An electron bound to a donor in a crystal can be heavy along one axis (mass $m_l$) and light across it (mass $m_t$). Its orbit then tends to flatten along the heavy axis. Let $a$ be the orbit's radius across the axis and $b$ its radius along it. The map compares three shapes, a sphere and two flattened orbits, and colours each point by the one with the lowest energy at that $a$. The energies come from an effective-mass model with an exponential trial function for one valley, leaving out the impurity's own core.

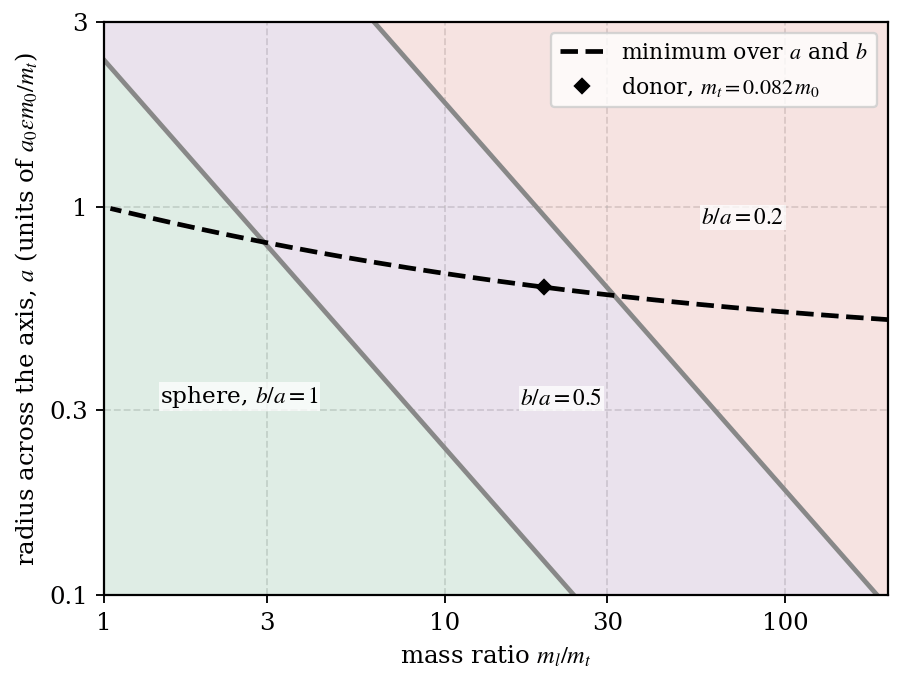

**1. Read a border as a tie.** On a grey line, two neighbouring shapes have equal energy. Flattening at fixed $a$ brings the electron closer to the donor, a gain proportional to $1/(\epsilon a)$, where $\epsilon$ is the dielectric constant. It also squeezes the motion along the axis, at a kinetic cost proportional to $1/(m_l a^2)$. A larger orbit or a heavier $m_l$ therefore favours a flatter shape, which is why the colours change as you move up or to the right.

**2. Use the slope.** Follow the lower grey line from mass ratio 1 to 10: its height falls by a factor of ten. So height times mass ratio is constant along a border. Put in the unit of the vertical axis, and this product becomes

$$\frac{a\,m_t}{a_0\epsilon m_0}\cdot\frac{m_l}{m_t}=\frac{a\,m_l}{a_0\epsilon m_0},$$

with $a_0$ the Bohr radius and $m_0$ the free-electron mass. The light mass has cancelled. Change $m_t$ alone, holding the orbit's actual size fixed, and your point slides parallel to the grey lines without changing colour. The motion across the axis costs all three shapes the same, so it can't decide between them.

**3. Find the path the electron takes.** The orbit's size isn't ours to choose. The dashed curve gives the $a$ that minimises the energy when both radii are free, and here $m_t$ does matter. Follow the curve from the left and note the mass ratio at each border; both crossings lie close to vertical grid lines. Between them, the middle shape wins over about a factor of ten in mass ratio.

**4. Measure the margin.** Start at the diamond, at a height of about 0.62. Straight up, the next border is at about 0.95, so the orbit would have to be some 1.5 times wider before the flattest shape won. Go right instead, and the mass ratio must grow by the same factor, as the slope in step 2 requires.

**5. Keep "best of three" apart from "best".** The diamond's colour picks one of three fixed shapes. With both radii free, this donor settles at $b/a\approx0.35$, between two of the options. The colour names the winner on the list; the minimisation finds the shape itself.

Timing: a run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
